Question

I minimise the Gibbs energy G of a closed CO–CO₂–H₂–H₂O gas over iron oxides at 1100 K and 100 kPa. For an ideal gas with pure solids, a trial state that conserves the elements obeys

Σ|xᵢ − xᵢ*| ≤ √[2(G − G_min)/(NRT)],

where N is the amount of gas in the trial state, xᵢ are its mole fractions and a star marks equilibrium. Where does ideality enter this bound? What is the first correction without it, and how large is it in my case?

Answer

The second virial coefficients multiply the bound by 1/√(1 − ε), with ε proportional to the pressure. They also move the equilibrium from which the error is measured.

Where ideality enters

Fix T and P. Gas species i has amount Nxᵢ and chemical potential μᵢ; pure solid s has amount nₛ ≥ 0 and molar Gibbs energy gₛ. With aᵢⱼ and aₛⱼ counting atoms of element j, a balanced state has the prescribed totals

bⱼ = N Σᵢ aᵢⱼxᵢ + Σₛ aₛⱼnₛ.

Suppose that the equilibrium contains gas, with every xᵢ* > 0. The conditions for a constrained minimum then supply element potentials λⱼ* such that

μᵢ* = Σⱼ aᵢⱼλⱼ*,  dₛ = gₛ − Σⱼ aₛⱼλⱼ* ≥ 0,

with dₛ = 0 for each solid present at equilibrium. Euler's relation, G = N Σ xᵢμᵢ + Σ nₛgₛ, gives G_min = Σ bⱼλⱼ*. Write bⱼ in terms of the trial amounts and subtract:

G − G_min = N Σ xᵢ(μᵢ − μᵢ*) + Σ nₛdₛ.  (1)

No equation of state has been used so far. Ideality enters by setting μᵢ − μᵢ* = RT ln(xᵢ/xᵢ*), which turns the first term into NRT·D, with D = Σ xᵢ ln(xᵢ/xᵢ*). Define δᵢ = xᵢ − xᵢ* and L = Σ|δᵢ|. Pinsker's inequality, D ≥ L²/2, together with nₛdₛ ≥ 0 yields your bound.

The first correction

Keep the second virial term in the molar volume of the gas:

V/N = RT/P + B(x),  B(x) = Σ Bᵢₖxᵢxₖ,  Bᵢₖ = Bₖᵢ.

Integration over pressure adds NPB(x) to G. Differentiating with respect to the amount of species i adds to μᵢ the term

RT ln φᵢ = P[2 Σₖ Bᵢₖxₖ − B(x)],  (2)

where φᵢ is the fugacity coefficient. The sum over gas species in (1) gains

P[B(x) − 2 Σ Bᵢₖxᵢxₖ* + B(x*)] = P Σ Bᵢₖδᵢδₖ,

so that

G − G_min = NRT·D + NP Σ Bᵢₖδᵢδₖ + Σ nₛdₛ.  (3)

The new term can be negative, so it needs a lower bound. Because Σ δᵢ = 0, we can write δᵢ = (L/2)(uᵢ − vᵢ), where u and v are the positive and negative parts of δ, each normalised to unit sum. Then

Σ Bᵢₖδᵢδₖ = −(L²/4) Σ uᵢvₖuₗvₘ (Bᵢₘ + Bₖₗ − Bᵢₗ − Bₖₘ).

The sum on the right is a weighted average of the bracket, so it cannot exceed the bracket's largest value M over all four indices. The choice i = k shows that M ≥ 0. Hence G − G_min ≥ NRT(1 − ε)L²/2, and for ε < 1

L ≤ √[2(G − G_min)/(NRT(1 − ε))],  ε = PM/(2RT).  (4)

To first order the bound grows by the fraction ε/2. The factor cannot be lowered in general: for two isomers with x* = (½, ½), B₁₁ = B₂₂ = 0 and B₁₂ > 0, the ratio of the two sides of (4) tends to 1 as L → 0.

Its size

Take a model gas of van der Waals form,

Bᵢₖ = (βᵢ + βₖ)/2 − √(αᵢαₖ)/(RT).

In the order CO, CO₂, H₂, H₂O, assume α = 0.15, 0.35, 0.025, 0.55 Pa m⁶/mol² and β = 40, 45, 25, 30 cm³/mol. The numbers below belong to this model.

The β terms cancel in the bracket, which becomes (√αᵢ − √αₖ)(√αₗ − √αₘ)/(RT). Its maximum comes from the pair H₂O and H₂:

M = (√α_max − √α_min)²/(RT) = 37.2 cm³/mol.

At your temperature and pressure ε = 2.04 × 10⁻⁴, and the bound widens by the fraction 1.02 × 10⁻⁴.

The shift of the equilibrium

In (4), G, G_min and x* all refer to the virial gas. To compare its equilibrium with the ideal one, let two model oxides, pure FeO and Fe₃O₄, coexist. They fix the oxygen potential at g(Fe₃O₄) − 3g(FeO), and with it the ratios of xφ for CO₂ to CO and for H₂O to H₂. Assume K = 3 for both ratios, and choose the element totals so that each pair makes up half the gas. The ideal solution is then (1, K, 1, K)/[2(1 + K)].

Each ratio of mole fractions now changes from K to K divided by the corresponding ratio of φ. To first order,

Δx(CO₂) = −Δx(CO) = −K ln[φ(CO₂)/φ(CO)]/[2(1 + K)²],

and likewise for H₂O and H₂. Evaluating (2) at the ideal solution gives Δx(CO₂) = 2.09 × 10⁻⁵ and Δx(H₂O) = 6.92 × 10⁻⁵. The two equilibria are thus a distance L₀ = Σ|Δxᵢ| = 1.80 × 10⁻⁴ apart.

By the triangle inequality, the error of an ideal-gas calculation relative to the virial equilibrium is at most your original bound plus L₀. Once the ideal-gas residual (G − G_min)/N falls below RTL₀²/2 = 0.148 mJ/mol, L₀ is the larger of these two contributions, and further iteration does not reduce it.

The plot below shows the two contributions and their sum against the ideal-gas residual, for the model gas at 1100 K and 100 kPa with K = 3. Your original bound falls as the square root of the residual and crosses L₀ at 0.148 mJ/mol. At smaller residuals the sum, which bounds the error relative to the virial equilibrium, levels off at L₀ = 1.80 × 10⁻⁴.

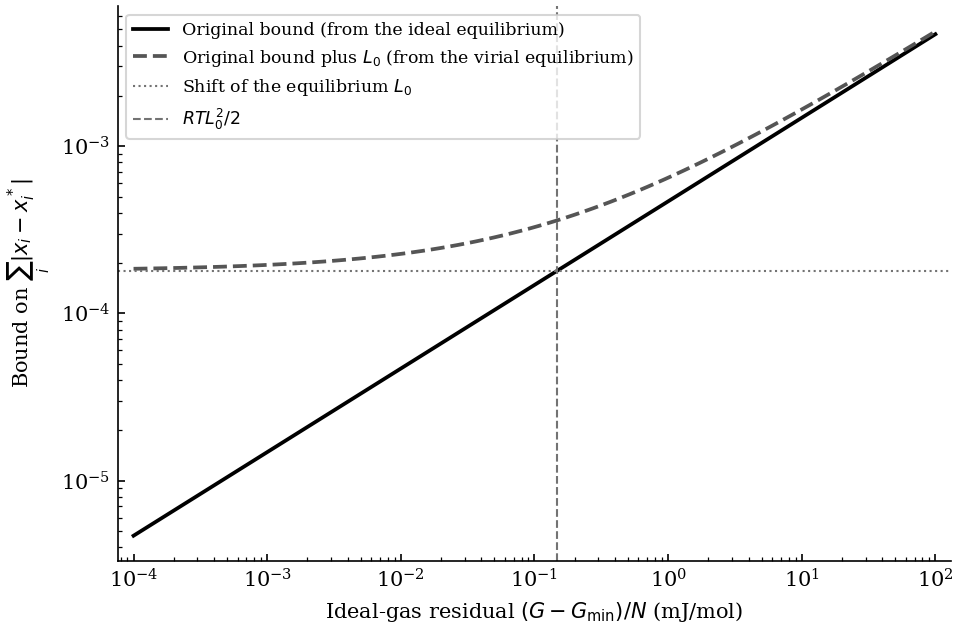

